One cracked via and the Weibull modulus m = 2r

STUDENT: Suppose the cracks at laser-drilled vias in a glass interposer follow a power law in length. Then I expect a power law in strength. The claim is instead a Weibull distribution, which contains an exponential, with modulus m = 2r. Where do the exponential and the factor 2 come from?

LECTURER: From two separate steps, and a single via shows both. Let a nominal tensile stress s rise from zero, and take these premises.

(a) A crack of length c runs when Y s √c reaches the toughness Kc. The number Y holds the crack shape and the stress concentration of the via, and it is the same for every crack. So is Kc.

(b) The via fails when its first crack runs. The cracks do not interact, and none grows before it runs.

(c) The number k of cracks longer than a length c₀ is random, with a Poisson distribution of mean μ.

(d) The lengths of these cracks are independent of each other and of k. Each exceeds c with probability (c/c₀)^(−r), for c ≥ c₀ and r > 0.

By (c) and (d), the mean number of cracks longer than c is μ(c/c₀)^(−r). That is the power law you started from. I write S(s) for the probability that the via survives the stress s.

STUDENT: What about cracks shorter than c₀? You have said nothing about them.

LECTURER: By (a), a crack of length c₀ runs at

s₀ = Kc/(Y√c₀).

A shorter crack needs a higher stress. As long as s ≤ s₀, the shorter cracks therefore play no part, however many there are. I keep to that range of stress.

STUDENT: Then start with one crack that is longer than c₀.

LECTURER: At stress s, the shortest crack that runs has the length

c*(s) = (Kc/(Y s))² = c₀(s₀/s)².

The crack has run if it is longer than c*. The probability of that is

q(s) = (c*/c₀)^(−r) = (s/s₀)^(2r).

Here is your factor 2. Strength goes as the inverse square root of length, so length goes as the inverse square of strength, and the exponent r doubles.

STUDENT: But q is a plain power law, as I said. There is no exponential.

LECTURER: For one crack you are right. The exponential comes from counting the cracks. A via with k cracks survives if none of them has run, which has probability (1 − q)^k. Average this over the Poisson distribution of k:

S = Σₖ e^(−μ) (μ^k/k!) (1 − q)^k
  = e^(−μ) e^(μ(1 − q))
  = e^(−μq).

Now insert q:

S(s) = exp[−μ(s/s₀)^(2r)], for 0 ≤ s ≤ s₀.

The Weibull form is exp[−(s/s₁)^m]. The two agree at every stress in the range if

m = 2r and s₁ = s₀ μ^(−1/(2r)).

No limit was taken. One via suffices.

STUDENT: I would like to see it with numbers.

LECTURER: Take a model glass with these assumed parameters: Kc = 0.7 MPa·√m, Y = 1.12, c₀ = 4 µm, r = 3 and μ = 2. They give s₀ = 312 MPa, m = 6 and s₁ = 278 MPa. Compare two stresses below s₀.

At s = 150 MPa:
  shortest crack that runs: 17.4 µm
  mean number of longer cracks: 0.0245
  survival probability: 0.976

At s = 250 MPa:
  shortest crack that runs: 6.25 µm
  mean number of longer cracks: 0.524
  survival probability: 0.592

STUDENT: And the modulus? So far you have put it in by formula.

LECTURER: Then read it from the two survival probabilities. Taking logarithms twice turns the Weibull form into a straight line:

ln(−ln S) = m ln s − m ln s₁.

Its slope between the two stresses is

ln[ln S(s_b)/ln S(s_a)] / ln(s_b/s_a) = 6.

This is 2r for r = 3. In terms of cracks, the stress rises by a factor 1.67, the shortest crack that runs shrinks by the square of that factor, and the mean number of longer cracks grows by the power 2r of it.

STUDENT: If I replace the glass by a tougher one with the same cracks, the strength should scatter less. So m should go up.

LECTURER: Follow Kc through the formulas. It enters s₀ as a factor, and through s₀ it enters s₁. It does not enter m. If you double Kc, every crack runs at twice its former stress. The whole distribution is stretched by 2, and the ratio of any two of its strengths stays as it was. Under these premises, a change of toughness alone changes the scale but not the modulus.

STUDENT: Next objection. I measure crack lengths and plot a histogram with bins of equal width. I fit a power law to it and double the exponent. That gives me a different m.

LECTURER: Your histogram shows the number of cracks per interval of length, while r belongs to the number of cracks longer than c. The first is minus the derivative of the second:

−d/dc (c/c₀)^(−r) = r c₀^r c^(−(r+1)).

So the histogram falls with the exponent p = r + 1, and the modulus is m = 2(p − 1). For the model glass, p = 4. Doubling p would give 8 in place of 6.

STUDENT: All right for one via. An interposer has many. Does the modulus change when I add a second one?

LECTURER: Let the second via obey the same premises independently of the first, under the same stress. The pair survives if both survive:

S₂(s) = S(s)² = exp[−2μ(s/s₀)^(2r)].

The exponent of s is unchanged, so m is unchanged. The scale drops by the factor 2^(−1/m) = 0.891. With the assumed parameters, the median strength goes from 262 MPa for one via to 233 MPa for two. For n vias the same step gives

Sₙ(s) = exp[−nμ(s/s₀)^(2r)], with scale sₙ = s₀(nμ)^(−1/m).

For n = 1000 the scale is 88.0 MPa.

STUDENT: The general statement is about a sample of area A and a density of flaws. How does your row of vias compare with it?

LECTURER: Let the mean number of flaws longer than c, per unit area, be B c^(−r), and let the flaws be placed independently, so that their number in an area is Poisson distributed. The sample survives if it holds no flaw longer than c*(s). The Poisson probability of finding none is

S_A(s) = exp[−A B c*^(−r)] = exp[−A B (Y s/Kc)^(2r)].

Put A B = nμc₀^r. Since c₀(Y s/Kc)² = (s/s₀)², this becomes Sₙ(s). The via model and the general statement are the same function of stress, with the same m = 2r.

STUDENT: Then why does the general statement ask for a large sample? Your single via managed without.

LECTURER: It managed for s ≤ s₀. With probability e^(−μ) the via has no crack longer than c₀. It then survives s₀, and the power law above c₀ does not tell you its strength. For the model glass this probability is 0.135 for one via and 0.0183 for two. For n vias it is e^(−nμ), which tends to zero as n grows. A large sample does not improve the Weibull form below s₀, which already holds exactly. It makes that range cover more of the samples.

STUDENT: I still suspect the Poisson distribution. Suppose the laser leaves exactly one crack longer than c₀ at every via. Then k is not random at all.

LECTURER: Good, change that one premise. Take N vias with one such crack each, and keep the rest. Then

S(s) = (1 − q)^N, with q = (s/s₀)^m and m = 2r.

This is not a Weibull distribution. To see by how much, define the local slope

m_loc = d ln(−ln S)/d ln s = m q/[(1 − q)(−ln(1 − q))].

With y = q/(1 − q), the quotient m_loc/m equals y/ln(1 + y). Because ln(1 + y) < y for y > 0, the local slope lies above m for every q between 0 and 1. It tends to m as q tends to 0.

STUDENT: So the result fails.

LECTURER: For finite N it does, and here the large sample has real work to do. Measure the stress in units that shrink with N: s = s₀ N^(−1/m) t, with t fixed. Then q = t^m/N, and

S = (1 − t^m/N)^N → exp(−t^m) as N → ∞.

The limit is Weibull with modulus m = 2r again. You can watch the approach in two quantities. One is the local slope at the median, where q = 1 − 2^(−1/N). The other is the survival probability at t = 1, which is (1 − 1/N)^N.

N = 1: slope 8.66, survival 0
N = 2: slope 7.17, survival 0.250
N = 100: slope 6.02, survival 0.366
Limit: slope 6, survival 1/e = 0.368

The step from (1 − t^m/N)^N to exp(−t^m) is plotted here as survival against the scaled stress t, for exactly one crack longer than c₀ per via and m = 6. The curves nearly coincide at low t, and at higher t they rise toward the Weibull limit as N goes from 1 to 2 to 5. For N = 1 the survival reaches zero at t = 1, where the limit is still 1/e.

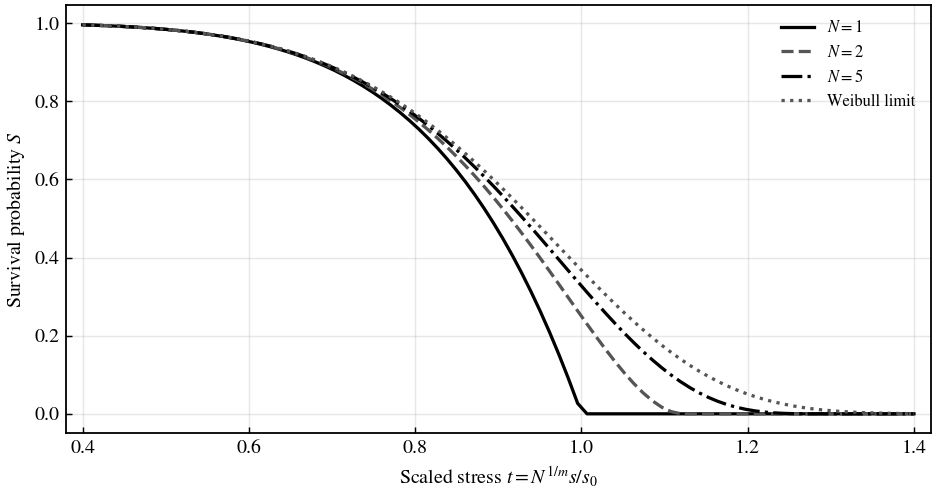

STUDENT: Suppose I test coupons with two vias each, one crack per via, and take the slope at the median as 2r. What do I get wrong?

LECTURER: You would infer r = 3.59 for a population that has r = 3. The crack lengths are the same as before. The error comes from using the Weibull form for a fixed count of two.

STUDENT: Let me put it together, then. The square root in the fracture condition turns r into 2r. Counting independent cracks turns the power law into an exponential. With a Poisson count, the Weibull form is exact for any number of vias up to the stress s₀. With a fixed count, it is reached as the number of vias goes to infinity.

LECTURER: Yes. In both cases the modulus is m = 2r, where r is the exponent of the number of cracks longer than c.